## HCl window for a compound without its free element

### Premises and conventions

A solid compound $\mathrm{MX}_b$ is to be deposited from a gas that holds the chloride $\mathrm{MCl}_n$, hydrogen, hydrogen chloride and a source of X. The free element M is a possible second solid. The question is which HCl pressures allow the compound to deposit but not free M. The premises are these.

1. The temperature $T$ is uniform, and the gas is ideal. Each gas species has the chemical potential
$$\mu_i=\mu_i^\circ(T)+RT\ln y_i,\qquad y_i=\frac{p_i}{p^\circ},$$
where $p_i$ is its partial pressure and $p^\circ$ the standard pressure.
2. M and $\mathrm{MX}_b$ are pure, separate solids of fixed composition. Their chemical potentials are set equal to the standard values $\mu^\circ(T)$, so their activities are 1. Surface and strain energies are left out.
3. The gas supply fixes the pressures of $\mathrm{MCl}_n$ and $\mathrm{H_2}$ and the activity $a_X$ of X. The HCl pressure is varied. The two solids are compared under the same gas.
4. Each solid is judged by its own formation reaction from the gas. A reaction can deposit its solid if a small forward step lowers the Gibbs energy.

The activity of X is defined by $\mu_X=\mu_X^\circ+RT\ln a_X$. The same reference state of X enters the standard Gibbs energy of formation of the compound, counted per mole of $\mathrm{MX}_b$:
$$\Delta G_f=\mu^\circ_{\mathrm{MX}_b}-\mu^\circ_{\mathrm M}-b\,\mu_X^\circ .$$

### The criterion for deposition

At fixed temperature and total pressure, a change in the amounts $n_i$ changes the Gibbs energy by $dG=\sum_i\mu_i\,dn_i$. If a reaction advances by $d\xi$, then $dn_i=\nu_i\,d\xi$, with $\nu_i$ positive for products and negative for reactants. Hence
$$\frac{dG}{d\xi}=\sum_i\nu_i\mu_i\equiv\Delta G .$$
Deposition is permitted for $\Delta G<0$. For $\Delta G>0$ the reverse reaction, which etches the solid, lowers the Gibbs energy. The limit between the two lies at $\Delta G=0$.

### The limit for free M

Free M forms by
$$\mathrm{MCl}_n+\tfrac n2\,\mathrm{H_2}\rightarrow \mathrm{M(s)}+n\,\mathrm{HCl}.$$
Write $y_C$ for the reduced pressure of $\mathrm{MCl}_n$, $y_H$ for that of $\mathrm{H_2}$, and $y$ for that of HCl. Inserting the chemical potentials into the criterion gives
$$\Delta G_M=\Delta G_M^\circ+RT\ln\frac{y^n}{y_C\,y_H^{n/2}},$$
with
$$\Delta G_M^\circ=\mu_{\mathrm M}^\circ+n\mu_{\mathrm{HCl}}^\circ-\mu_{\mathrm{MCl}_n}^\circ-\tfrac n2\mu_{\mathrm{H_2}}^\circ .$$

The derivative with respect to the HCl pressure is
$$\frac{\partial\Delta G_M}{\partial y}=\frac{nRT}{y}>0 .$$
The reaction energy therefore rises steadily with $y$ and passes through zero once. Setting it to zero gives
$$y_M^{\,n}=K_M\,y_C\,y_H^{n/2},\qquad K_M=e^{-\Delta G_M^\circ/(RT)},$$
and thus
$$y_M=\left(K_M\,y_C\,y_H^{n/2}\right)^{1/n}.$$
Free M can deposit for $y<y_M$. It cannot deposit for $y\ge y_M$.

### The limit for the compound

The compound forms by
$$\mathrm{MCl}_n+\tfrac n2\,\mathrm{H_2}+b\,\mathrm X\rightarrow \mathrm{MX}_b\mathrm{(s)}+n\,\mathrm{HCl}.$$
This is the sum of the reaction for free M and the reaction $\mathrm{M(s)}+b\,\mathrm X\rightarrow\mathrm{MX}_b\mathrm{(s)}$. The second of these has the reaction energy
$$\mu_{\mathrm{MX}_b}^\circ-\mu_{\mathrm M}^\circ-b\left(\mu_X^\circ+RT\ln a_X\right)=\Delta G_f-bRT\ln a_X .$$
Since the Gibbs energy is a function of state, the reaction energies add:
$$\Delta G_{MX}=\Delta G_M+\Delta G_f-bRT\ln a_X .$$

The two added terms do not depend on $y$, so $\Delta G_{MX}$ also rises steadily with $y$. At its zero,
$$n\ln y_{MX}=\ln\left(K_M\,y_C\,y_H^{n/2}\right)-\frac{\Delta G_f}{RT}+b\ln a_X .$$
Division by $n$ and exponentiation give
$$y_{MX}=\left(K_M\,y_C\,y_H^{n/2}\right)^{1/n}a_X^{b/n}\,e^{-\Delta G_f/(nRT)} .$$

### Ratio of the limits and the window

The first factor of $y_{MX}$ is $y_M$. The ratio of the two limiting HCl pressures is therefore
$$\boxed{\,w\equiv\frac{p_{\mathrm{HCl}}^{MX}}{p_{\mathrm{HCl}}^{M}}=a_X^{b/n}\exp\!\left(-\frac{\Delta G_f}{nRT}\right)}$$

The pressures of $\mathrm{MCl}_n$ and $\mathrm{H_2}$ and the constant $K_M$ shift both limits by the same factor and cancel in the ratio. The exponent $1/n$ arises because $n$ molecules of HCl leave for each atom of M deposited.

The compound deposits without free M for
$$p_{\mathrm{HCl}}^{M}\le p_{\mathrm{HCl}}<p_{\mathrm{HCl}}^{MX}.$$
This interval exists if $w>1$. Taking the logarithm turns that condition into
$$\Delta G_f<bRT\ln a_X,\qquad\text{or}\qquad a_X>e^{\Delta G_f/(bRT)} .$$
A negative $\Delta G_f$ is thus sufficient at $a_X=1$, while a smaller activity of X demands a more negative value.

The reaction energies can be written in terms of the distance from each limit. Integration of $nRT/y$ from the respective zero gives
$$\Delta G_M=nRT\ln\frac{p_{\mathrm{HCl}}}{p_{\mathrm{HCl}}^{M}},\qquad
\Delta G_{MX}=nRT\ln\frac{p_{\mathrm{HCl}}}{p_{\mathrm{HCl}}^{MX}} .$$
Inside the window, away from its lower edge, the first is positive and the second negative. The gas then etches free M and deposits the compound.

Free M could also arise by decomposition of the compound, $\mathrm{MX}_b\rightarrow\mathrm M+b\,\mathrm X$. The energy of this reaction is
$$\Delta G_M-\Delta G_{MX}=nRT\ln w .$$
It is positive when $w>1$, so the condition that opens the window also bars this route.

For $w>1$ the HCl axis has three ranges:

| HCl pressure | Free M from the gas | Compound from the gas |
|---|---|---|
| below $p_{\mathrm{HCl}}^{M}$ | permitted | permitted |
| from $p_{\mathrm{HCl}}^{M}$ to below $p_{\mathrm{HCl}}^{MX}$ | not permitted | permitted |
| at or above $p_{\mathrm{HCl}}^{MX}$ | not permitted | not permitted |

In the lowest range both solids can form from the gas, but the conversion of free M into the compound still has the negative energy $-nRT\ln w$.

### Boron nitride from boron trichloride and nitrogen

For BN, $n=3$ and $b=1$. Let the gas consist of $\mathrm{BCl_3}$, $\mathrm{H_2}$, HCl and $\mathrm{N_2}$. The atom balances then fix the two formation reactions:
$$\mathrm{BCl_3}+\tfrac32\mathrm{H_2}\rightarrow\mathrm{B(s)}+3\,\mathrm{HCl},$$
$$\mathrm{BCl_3}+\tfrac32\mathrm{H_2}+\tfrac12\mathrm{N_2}\rightarrow\mathrm{BN(s)}+3\,\mathrm{HCl}.$$

The reference state of N is one half mole of $\mathrm{N_2}$ gas at $p^\circ$. Equilibrium between X and its source means $\mu_N=\tfrac12\mu_{\mathrm{N_2}}$, so that
$$a_N=\left(\frac{p_{\mathrm{N_2}}}{p^\circ}\right)^{1/2},\qquad
w=\left(\frac{p_{\mathrm{N_2}}}{p^\circ}\right)^{1/6}\exp\!\left(-\frac{\Delta G_f}{3RT}\right).$$
The exponent $1/6$ is the product of $1/2$ from the activity and $b/n=1/3$ from the window formula.

### Numerical illustration

Consider a model BN system at 1500 K with $p^\circ$ = 100 kPa. Its two standard reaction energies are assumed parameters: $\Delta G_M^\circ$ = 20 kJ/mol for the reduction of $\mathrm{BCl_3}$ to boron, and $\Delta G_f$ = −120 kJ/mol for the formation of BN from boron and nitrogen. The results below belong to this model. The gas is held at 0.1 kPa $\mathrm{BCl_3}$, 5 kPa $\mathrm{H_2}$ and 1 kPa $\mathrm{N_2}$.

**Limit for free boron.** The equilibrium constant is $K_M$ = 0.201. The limit follows from
$$p_{\mathrm{HCl}}^{B}=p^\circ\left[K_M\,\frac{p_{\mathrm{BCl_3}}}{p^\circ}\left(\frac{p_{\mathrm{H_2}}}{p^\circ}\right)^{3/2}\right]^{1/3},$$
which gives 1.31 kPa.

**Ratio of the limits.** The nitrogen activity is $a_N$ = 0.100. The activity factor $a_N^{1/3}$ is 0.464, and the exponential factor is 24.7. Their product is $w$ = 11.5.

**Limit for BN.** Multiplying the boron limit by $w$ gives $p_{\mathrm{HCl}}^{BN}$ = 15.0 kPa. The model window thus runs from 1.31 kPa to 15.0 kPa of HCl.

**A point inside the window.** At an HCl pressure of 5 kPa the reaction energies are

| Solid | $\Delta G$ (kJ/mol) | Result |
|---|---|---|
| B | 50.1 | cannot deposit |
| BN | −41.2 | can deposit |

**Closing of the window.** Setting $w=1$ gives the nitrogen pressure at which the two limits meet,
$$p_{\mathrm{N_2}}^{*}=p^\circ\exp\!\left(\frac{2\Delta G_f}{RT}\right),$$
which is 4.39 × 10⁻⁴ Pa in this model. The chosen nitrogen pressure lies above this value, so the window is open.

The BN limit rises with the nitrogen pressure and crosses the constant limit for free boron at $p_{\mathrm{N_2}}^{*}$. Both limiting HCl pressures are plotted against $p_{\mathrm{N_2}}$ for the model system at 1500 K, with $\mathrm{BCl_3}$ held at 0.1 kPa and $\mathrm{H_2}$ at 5 kPa. To the right of the crossing, the region between the curves is the window in which BN deposits without free boron, and it widens as nitrogen is added.

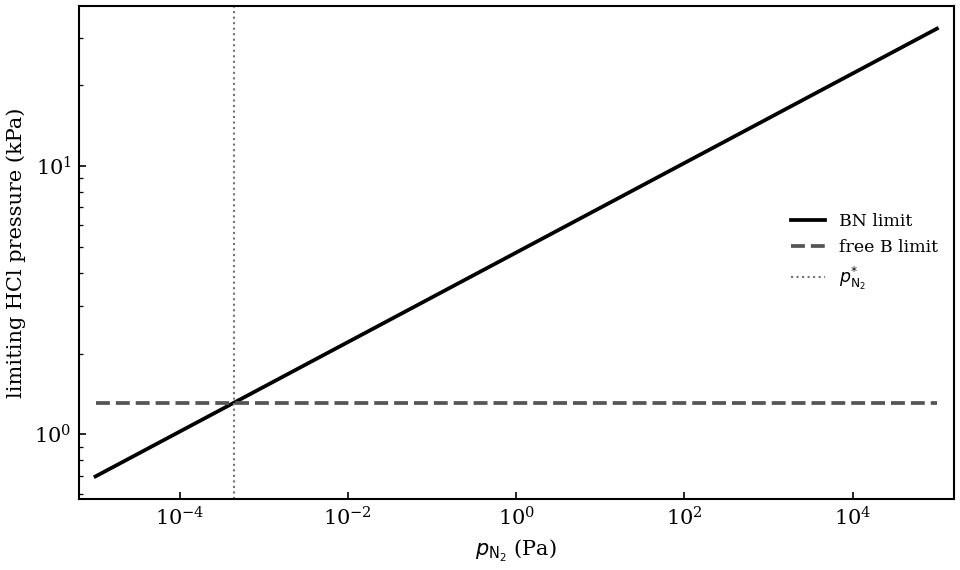

